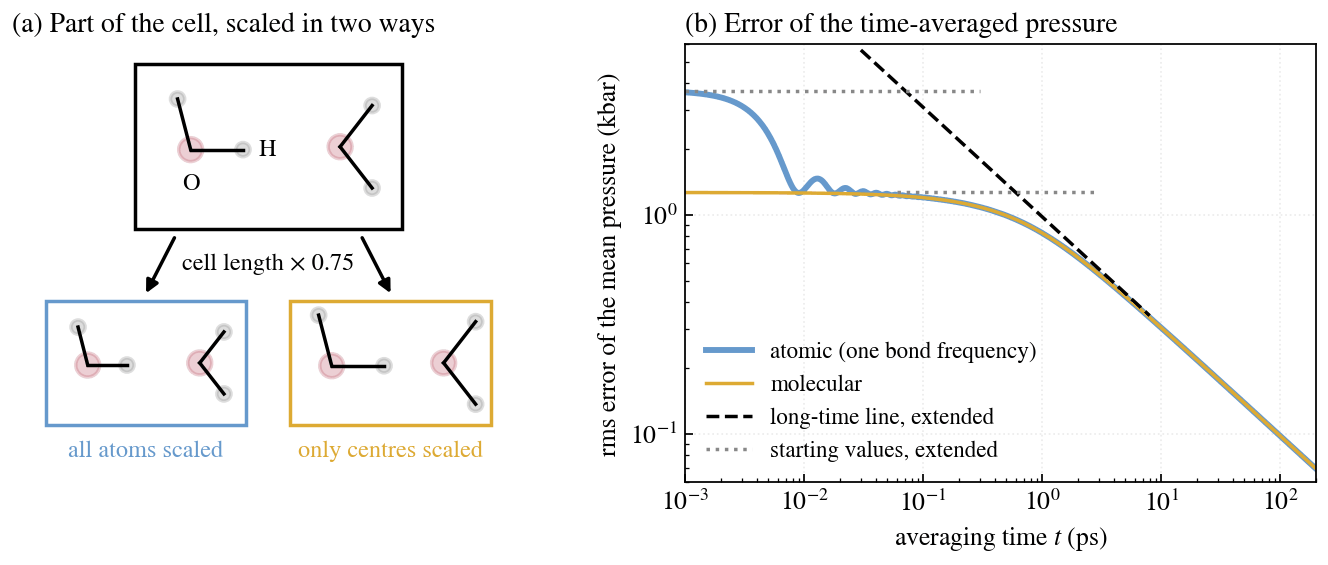

**Exercise**

The curves in panel (b) come from a model of a molecular dynamics run: 64 flexible water molecules with classical nuclei, at 300 K in a periodic cell of fixed volume $V=1.897\times10^{-27}\ \mathrm{m^3}$. The pressure can be defined by scaling every atom with the cell or only the molecular centres, as in panel (a). Both definitions have the same mean.

In the model, the atomic pressure has one extra source of fluctuation: each molecule "breathes". Both O–H bonds change by the same fraction $x$ at a fixed angle of 104.5°, with energy

$$\tfrac12 I\dot x^2+\tfrac12 w x^2,\qquad I=\sum_i m_i d_i^2,$$

where $d_i$ is the distance of atom $i$, of mass $m_i$, from the molecule's centre of mass. The breathing is undamped, independent from molecule to molecule, and uncorrelated with the molecular pressure. Neither the stiffness $w$ nor the bond length $r$ is given.

1. Determine $r$ from panel (b).
2. Replace H by D, keeping $w$, $r$ and the temperature. What happens to the height at which the blue curve starts, and to the time at which it first meets the yellow one? Locate the new time on the present blue curve.

**Solution**

**1. The starting heights give the stiffness.** At the far left, the averaging time is too short to reduce the fluctuations, so the curves show the rms values of the instantaneous pressures. The dotted lines mark them: about 3.7 kbar for atomic scaling and 1.3 kbar for molecular scaling. Independent contributions add in variance, so the breathing accounts for

$$\Delta=3.7^2-1.3^2=12.0\ \mathrm{kbar^2}=1.20\times10^{17}\ \mathrm{Pa^2}.$$

Scaling all atoms changes every bond by the same fraction as the cell length. One molecule therefore contributes $-wx/(3V)$ to the pressure, apart from small kinetic terms that add only about half a percent to $\Delta$. Equipartition gives $\langle x^2\rangle=kT/w$, and for 64 molecules

$$\Delta=\frac{64\,w\,kT}{9V^2}.$$

A stiffer bond moves less but produces more pressure noise, because the force per unit strain grows faster than the strain amplitude falls. With $kT=4.142\times10^{-21}$ J,

$$w=\frac{9V^2\Delta}{64\,kT}=1.47\times10^{-17}\ \mathrm{J}.$$

**The first contact gives the period.** A sinusoid averages to zero over one full period, whatever its amplitude and phase. At that averaging time the breathing contributes nothing, and blue meets yellow. The first contact lies at $t_1\approx9$ fs; the next dip should lie at twice this time, which the curve confirms. Since $t_1=2\pi\sqrt{I/w}$,

$$I=\frac{w\,t_1^2}{4\pi^2}=3.02\times10^{-47}\ \mathrm{kg\,m^2}.$$

**The inertia gives the length.** With masses $m_{\rm H}=1.008$ u and $M=18.015$ u for the hydrogen atom and the molecule,

$$I=r^2\left[2m_{\rm H}-\frac{2m_{\rm H}^2(1+\cos104.5^\circ)}{M}\right]=1.93\ \mathrm{u}\;r^2.$$

Hence

$$r=\sqrt{\frac{3.02\times10^{-47}}{1.93\times1.6605\times10^{-27}}}\ \mathrm{m}\approx0.97\times10^{-10}\ \mathrm{m}=0.97\ \text{Å}.$$

Because $r\propto t_1\sqrt{\Delta}$, a 5% misreading of the contact time shifts the length by 5%. The result agrees with the 0.971 Å of the isolated molecule, calculated with density functional theory, that supplied the model's $w$ and $I$. The curve has returned a length that appears on neither axis.

**2. Deuteration separates the two clues.** The starting height stays where it is: $\Delta$ contains $w$, $V$ and $kT$, but no mass. The contact time grows as $\sqrt I$. With $m_{\rm D}=2.014$ u and a molecular mass of 20.03 u, the bracket becomes 3.72 u, so

$$\frac{t_1^{\rm D}}{t_1^{\rm H}}=\sqrt{\frac{3.72}{1.93}}\approx1.39.$$

Multiply your reading of the first contact by this factor and find that time on the blue curve: it falls close to the top of the first hump. An averaging time that nearly maximises the leftover bond noise between the first two contacts in light water would remove it in heavy water.

The unchanged height relies on classical nuclei. For the O–H breathing in real water, $\hbar\omega/kT\approx18$, with $\omega=2\pi/t_1$, so equipartition fails and the mass would enter the height too.